# Eutectic boundaries when pressure follows temperature

## The assumption I am testing

I look at a binary invariant at which phases $a$, $b$ and $c$ coexist, with compositions $x_b<x_a<x_c$. Here $x$ is the mole fraction of the second component, and $g$, $S$ and $V$ are the Gibbs energy, entropy and volume per mole of atoms. Subscripts $x$ denote derivatives at fixed temperature and pressure, and $g_{xx}$ without a phase label belongs to $a$ and is taken positive and finite.

At constant pressure the two boundaries of $a$ obey

$$\left(\frac{dx}{dT}\right)_{ab}-\left(\frac{dx}{dT}\right)_{ac}=-\frac{\sigma_b-\sigma_c}{g_{xx}},\qquad \sigma_k=\frac{S_k-S_a}{x_k-x_a}.$$

The assumption under test is the constant pressure. I replace it by a path $P(T)$ with slope $\Pi=dP/dT$ at the invariant temperature $T_E$. The phase diagram is then the section $P=P(T)$ through the equilibria in $P$, $T$ and $x$. I keep these premises: all phases in contact share one hydrostatic pressure, interfaces carry no energy, and no fourth phase appears.

My test system is a model solder joint of a chip: a melt $a$ of metals M and N, sealed in a cavity, with pure solid M as $b$ and pure solid N as $c$.

## Where constant pressure enters

Along the $ab$ boundary, the tangent to $g_a$ at $x$ touches $g_b$ at $x_b$:

$$g_a+(x_b-x)\,g_{a,x}=g_b(x_b),\qquad g_{a,x}=g_{b,x}.$$

I differentiate the first condition along the boundary. The terms in $dx_b/dT$ cancel by the second condition, so a shift of the composition of $b$ does not matter. What remains is

$$-S_a+\Pi V_a+(x_b-x)\left(g_{xx}\frac{dx}{dT}-S_{a,x}+\Pi V_{a,x}\right)=-S_b+\Pi V_b .$$

Constant pressure enters here: it deletes the three terms in $\Pi$. If I keep them and define $\nu_k=(V_k-V_a)/(x_k-x_a)$, I get

$$g_{xx}\left(\frac{dx}{dT}\right)_{ab}=S_{a,x}-\sigma_b-\Pi\,(V_{a,x}-\nu_b).$$

The $ac$ boundary follows by writing $c$ for $b$.

To check the cancellation with a phase $b$ whose composition moves, I take two parabolas, $g_a=kx^2/2$ and $g_b=k(x-d)^2/2+e$, with $e=e_0-sT+v\Pi T$. Their common tangent touches at $x=e/(kd)$ and $x_b=x+d$. The first contact point moves at the rate $-(s-v\Pi)/(kd)$. This is the general formula with $\sigma_b=s/d$, $\nu_b=v/d$ and $S_{a,x}=V_{a,x}=0$.

## The correction

At the invariant both boundaries start from the same state of $a$, so $S_{a,x}$ and $V_{a,x}$ drop out of the difference:

$$D\equiv\left(\frac{dx}{dT}\right)_{ab}-\left(\frac{dx}{dT}\right)_{ac}=-\frac{(\sigma_b-\sigma_c)-\Pi(\nu_b-\nu_c)}{g_{xx}}.$$

I now bring in the reaction $a\to f_b\,b+f_c\,c$. The lever rule gives

$$f_b=\frac{x_c-x_a}{x_c-x_b},\qquad f_c=\frac{x_a-x_b}{x_c-x_b}.$$

The reaction entropy $\Delta S=f_bS_b+f_cS_c-S_a$ therefore becomes

$$\Delta S=-\frac{(x_a-x_b)(x_c-x_a)}{x_c-x_b}\,(\sigma_b-\sigma_c).$$

The same algebra links $\Delta V$ to $\nu_b-\nu_c$. Hence

$$D=K\,(\Delta S-\Pi\,\Delta V),\qquad K=\frac{x_c-x_b}{g_{xx}(x_a-x_b)(x_c-x_a)}>0.$$

For nonzero $\Delta S$ and $\Delta V$ I define $\Pi^*=\Delta S/\Delta V$. By the Clapeyron equation this is the slope $dP/dT$ of the three-phase line. With $D_0=K\Delta S$, the constant-pressure value at the same invariant point,

$$D=D_0\left(1-\frac{\Pi}{\Pi^*}\right).$$

The relative correction is thus the slope of the imposed path divided by the slope of the three-phase line. The formula has no higher powers of $\Pi$. A curvature of $P(T)$ changes the curvature of the boundaries but not their slopes at $T_E$.

## What happens to the geometry

I let $\Delta G$ be the Gibbs energy of the reaction at the invariant composition. It vanishes at $T_E$ and changes along the path as

$$\frac{d\Delta G}{dT}=-(\Delta S-\Pi\,\Delta V).$$

Shifts in the compositions of $b$ and $c$ give no first-order term, because the three phases share a tangent at $T_E$.

Suppose first that $\Delta S-\Pi\Delta V<0$. Just above $T_E$, $\Delta G$ is positive and $a$ has a lower Gibbs energy than $b+c$ at the invariant composition. The formula gives $D<0$, so $x_{ab}<x_{ac}$ there, and the field of $a$ lies between the boundaries. Both boundaries leave the invariant point into the half-plane $T>T_E$ with finite $dx/dT$. The angle between them is therefore below 180 degrees.

Just below $T_E$, $g_a$ at the invariant composition lies above the common tangent of $b$ and $c$ by an amount of first order in $T_E-T$. Its minimum distance from that tangent near this composition differs from this amount by second order. So $b+c$ is stable there, and both extended boundaries enter the $b+c$ field.

If $\Delta S-\Pi\Delta V>0$, the same argument holds with above and below exchanged. The one-phase field then opens downwards, its angle stays below 180 degrees, and the extensions enter $b+c$ above $T_E$. At $\Pi=\Pi^*$ the two boundaries have a common tangent.

The angle rule therefore survives the loss of constant pressure as long as $\Pi\neq\Pi^*$. What changes is the proportionality: the slope difference follows $\Delta S-\Pi\Delta V$ instead of $\Delta S$.

## The sealed joint

I need $\Pi$ for a cavity filled with melt. Let the melt have volume expansion coefficient $\alpha_L$ and bulk modulus $B_L$. Let the cavity volume expand with coefficient $\alpha_C$ on heating and by the fraction $dP/B_C$ under internal pressure. Equal volume changes require

$$\alpha_L\,dT-\frac{dP}{B_L}=\alpha_C\,dT+\frac{dP}{B_C}
\quad\Rightarrow\quad
\Pi=\frac{\alpha_L-\alpha_C}{1/B_L+1/B_C}.$$

At a boundary the first crystal has vanishing volume, so the pressure is still that of the melt-filled cavity. Each filling is set to the same pressure $P_E$ at $T_E$. If $\Pi$ varies smoothly with composition, that variation changes the boundary pressure in second order of $T-T_E$ and leaves the slopes alone. The $b+c$ field belongs to the imposed path $P(T)$, not to the pressure that a fully frozen joint would have.

I use assumed values $\alpha_L=$ 100 ppm/K, $\alpha_C=$ 10 ppm/K, $B_L=$ 40 GPa and $B_C=$ 40 GPa. They give $\Pi=$ 1.80 MPa/K. Rigid walls with the same $\alpha_C$, the limit $B_C\to\infty$, give 3.60 MPa/K.

For the melt I assume ideal mixing and constant entropies $s_i$ and volumes $v_i$ of melting. The zero-pressure melting temperatures $T_i$ are assumed as well.

| metal | $T_i$ (K) | $s_i$ (J/(mol K)) | $v_i$ (cm³/mol) |
|---|---|---|---|
| M | 500 | 14 | 0.5 |
| N | 600 | 8 | 0.6 |

With the pure solids as reference and $A_i=s_i(T_i-T)+v_iP$,

$$g_a=(1-x)A_M+xA_N+RT\,[(1-x)\ln(1-x)+x\ln x].$$

The tangent conditions at $x_b=0$ and $x_c=1$ give the two liquidus lines

$$x_{ab}=1-e^{-A_M/RT},\qquad x_{ac}=e^{-A_N/RT}.$$

At $P_E=$ 100 MPa they meet at $T_E=$ 355.2 K and $x_E=$ 0.505.

Here $g_{xx}=RT/[x(1-x)]$, so $K=1/(RT_E)$. The reaction entropy and volume are

$$\Delta S=-(1-x_E)s_M-x_Es_N+R\,[(1-x_E)\ln(1-x_E)+x_E\ln x_E],$$

$$\Delta V=-(1-x_E)v_M-x_Ev_N .$$

Their values are −16.7 J/(mol K) and −0.550 cm³/mol. The three-phase line thus has the slope $\Pi^*=$ 30.4 MPa/K.

## Size of the correction

The correction lowers the magnitude of the slope difference by 5.92 percent in the yielding cavity and by 11.8 percent between rigid walls. The table lists the slopes in mole percent N per kelvin. The last column gives the width of the liquid field 5 K above $T_E$ in mole percent, taken from the full liquidus formulas.

| pressure path | $(dx/dT)_{ab}$ | $(dx/dT)_{ac}$ | $D$ | width |
|---|---|---|---|---|
| constant | −0.333 | 0.234 | −0.567 | 2.83 |
| yielding cavity | −0.318 | 0.215 | −0.533 | 2.66 |
| rigid walls | −0.302 | 0.197 | −0.499 | 2.49 |

Both liquidus lines become steeper in a plot of $T$ against $x$, so the liquid field narrows from both sides.

Compared with the liquidus lines at a constant 100 MPa, those between rigid walls, with $\Pi=$ 3.60 MPa/K and the same pressure at $T_E$, enclose a narrower liquid field above $T_E$. Temperature is plotted horizontally here, so the steeper lines of a $T$ against $x$ diagram appear flatter. Both pairs cross at $T_E$, and their parts below it are extensions into the $b+c$ field.

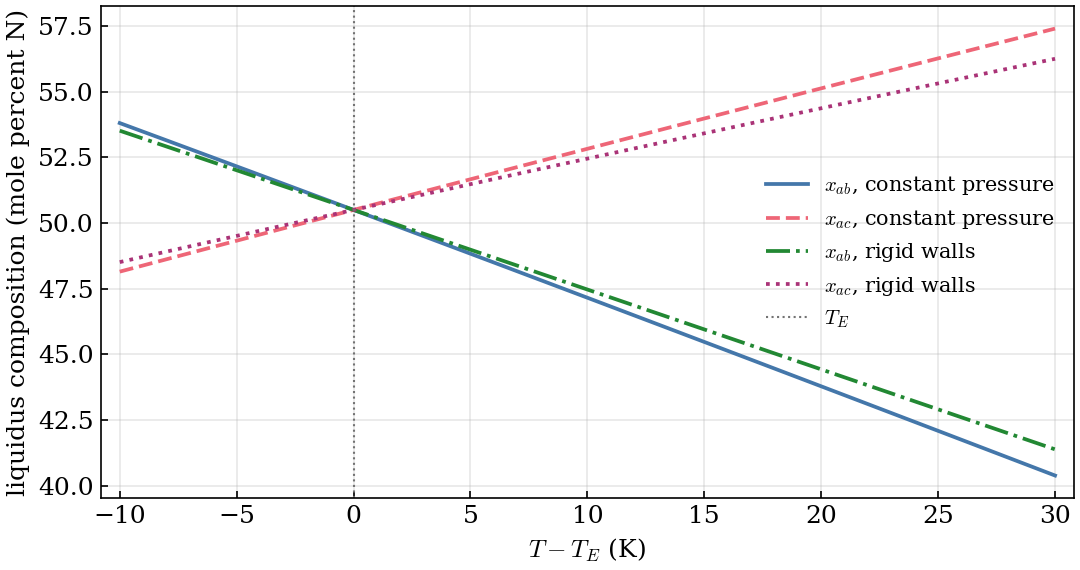

I also follow the extensions in the yielding cavity to 5 K below $T_E$. The pressure there is 91.0 MPa, still positive, so the melt stays pressed against the walls. The extended M liquidus lies at $x=$ 0.521 and the extended N liquidus at $x=$ 0.494. The lines have crossed, and both run inside the $b+c$ field.

The reversal can be checked with an imposed path of slope $2\Pi^*$. One kelvin below $T_E$ the liquidus formulas then leave a liquid field 0.570 mole percent wide, so the field does open downwards.

The correction also matters when I read an entropy from the diagram. In this model $RT_ED$ equals $\Delta S-\Pi\Delta V$. If I took the sealed-joint slopes for constant-pressure ones, I would infer a reaction entropy of −15.7 J/(mol K) instead of −16.7 J/(mol K). Adding $\Pi\Delta V$ restores the reaction entropy.